\section*{How impurity scattering responds to charge, screening and energy}

An electron of energy $E=\hbar^2k^2/2m$ in an isotropic parabolic band meets a screened impurity of charge $Ze$:
\begin{equation}
V=\frac{\hbar^2}{2m}U,\qquad U=-g\,\frac{e^{-r/\lambda}}{r},\qquad
g=\frac{2mZe^2}{4\pi\varepsilon\varepsilon_0\hbar^2}.
\end{equation}
For silicon, $\varepsilon=11.7$ (compiled value, Ioffe Institute). We assume $m=0.26\,m_e$ and $\lambda=0.5$~nm, so the numbers describe this model. The baseline is $Z=1$, $E=50$~meV.

\textbf{Question.} At order $g^2$, how do the cross section and the imaginary forward amplitude respond if we (a) reverse $Z$, (b) double $Z$, (c) double $\lambda$, (d) double $E$, (e) multiply $E$ by 16, with the other parameters fixed?

\subsection*{The constraint from unitarity}

For this short-range potential, the operator $S$ that maps incoming onto outgoing free wave packets is unitary and conserves energy. With outgoing waves $f(\mathbf k',\mathbf k)e^{ikr}/r$ for a unit incident plane wave, its kernel on the energy shell is
\begin{equation}
S=\delta(\Omega'-\Omega)+\frac{ik}{2\pi}f(\mathbf k',\mathbf k).
\end{equation}
Inserting this into $S^\dagger S=1$ gives the generalised optical theorem,
\begin{equation}
f(\mathbf k',\mathbf k)-f(\mathbf k,\mathbf k')^*
=\frac{ik}{2\pi}\int d\Omega''\,f(\mathbf k'',\mathbf k')^*f(\mathbf k'',\mathbf k).
\end{equation}
Setting $\mathbf k'=\mathbf k$ yields $\sigma_{\rm tot}=(4\pi/k)\,\mathrm{Im}f(0)$, where $0$ denotes the scattering angle.

The Born series converges for $|g|\lambda<1$, since this product bounds the norm of its iteration kernel; our cases reach 0.84. Let subscripts count powers of $g$. The first term, $f_1=g/(q^2+\lambda^{-2})$ with $q=|\mathbf k'-\mathbf k|$, is real, so its cross section must be balanced by the second term:
\begin{equation}\label{eq:balance}
\frac{4\pi}{k}\,\mathrm{Im}f_2(0)=\sigma_2=\int f_1^2\,d\Omega
=g^2\lambda^4\,\frac{4\pi}{1+x},\qquad x=4k^2\lambda^2.
\end{equation}
Thus $\sigma_2$ is the forward intensity $g^2\lambda^4$ times an effective solid angle $4\pi/(1+x)$. At baseline, $x=0.341$.

\subsection*{Prediction by reasoning}

\textbf{(a, b)} Both quantities scale as $Z^2$. Reversal changes nothing; doubling quadruples them.

\textbf{(c)} The forward intensity grows 16-fold, while the solid angle shrinks less than fourfold. Both quantities rise by a factor between 4 and 16.

\textbf{(d, e)} Higher energy narrows the solid angle at fixed forward intensity, so $\sigma_2$ falls, by a smaller factor than $E$ rises. However, $\mathrm{Im}f_2(0)\propto k\sigma_2\propto\sqrt{x}/(1+x)$, which peaks at $x=1$ and is unchanged by $x\to1/x$. Since $2x<1$, doubling $E$ raises it, by a factor below $\sqrt2$. Since $16x>1/x$, change (e) lowers it.

The different responses to (d) and (e) are seen by plotting $\sigma_2$ and $\mathrm{Im}f_2(0)$ against energy, each divided by its value at the baseline $E_0=50$~meV, with $Z$, $m$ and $\lambda=0.5$~nm fixed. The cross section falls throughout, whereas $\mathrm{Im}f_2(0)$ peaks at $E=2.93\,E_0$, where $x=1$, and returns to its baseline value at $E=8.59\,E_0$. Change (d) lies below this crossing and change (e) beyond it.

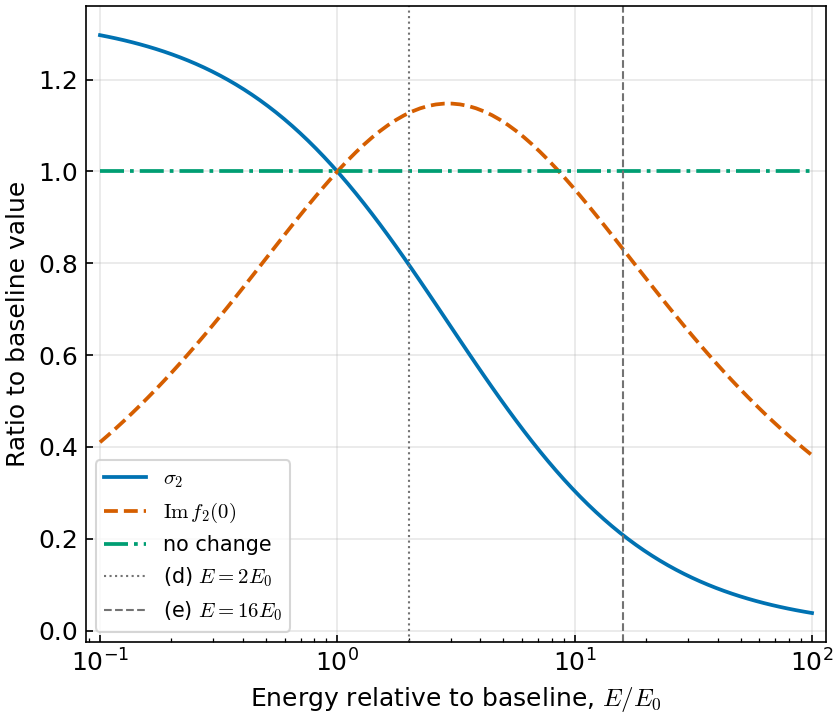

\subsection*{Calculation}

The second Born term contains the outgoing Green function and the overlap $\int U(\mathbf r)U(\mathbf r-\mathbf R)\,d^3r=2\pi g^2\lambda e^{-R/\lambda}$:
\begin{equation}\label{eq:second}
\begin{aligned}
f_2(0)&=\frac{1}{16\pi^2}\int d^3R\;2\pi g^2\lambda e^{-R/\lambda}\,
\frac{e^{ikR-i\mathbf k\cdot\mathbf R}}{R}\\
&=\frac{g^2\lambda}{2k}\int_0^\infty e^{(ik-1/\lambda)R}\sin kR\,dR
=\frac{g^2\lambda^3}{2(1-2ik\lambda)}.
\end{aligned}
\end{equation}
Its imaginary part reproduces Eq.~\eqref{eq:balance}. Evaluating $\sigma_2$ from Eq.~\eqref{eq:balance} and $f_2(0)$ from Eq.~\eqref{eq:second} confirms each prediction; ratios refer to the baseline.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\sigma_2$ (nm$^2$) & Ratio & $\mathrm{Im}f_2(0)$ (nm) & Ratio\\
\hline
Baseline & 0.413 & 1 & 0.0192 & 1\\
(a) $-Z$ & 0.413 & 1 & 0.0192 & 1\\
(b) $2Z$ & 1.65 & 4 & 0.0768 & 4\\
(c) $2\lambda$ & 3.75 & 9.07 & 0.174 & 9.07\\
(d) $2E$ & 0.329 & 0.797 & 0.0216 & 1.13\\
(e) $16E$ & 0.0858 & 0.208 & 0.0159 & 0.831\\
\hline
\end{tabular}
\end{center}

The next order distinguishes donors from acceptors. As $k\to0$, scattering becomes isotropic with $f_1+f_2=g\lambda^2(1+g\lambda/2)$, so
\begin{equation}
\sigma_{\rm tot}\to4\pi g^2\lambda^4\left[1+g\lambda+O(g^2\lambda^2)\right].
\end{equation}
In this limit the third-order term adds 42\% of $\sigma_2$ for the attractive donor ($Z=1$) and subtracts as much for the repulsive acceptor ($Z=-1$).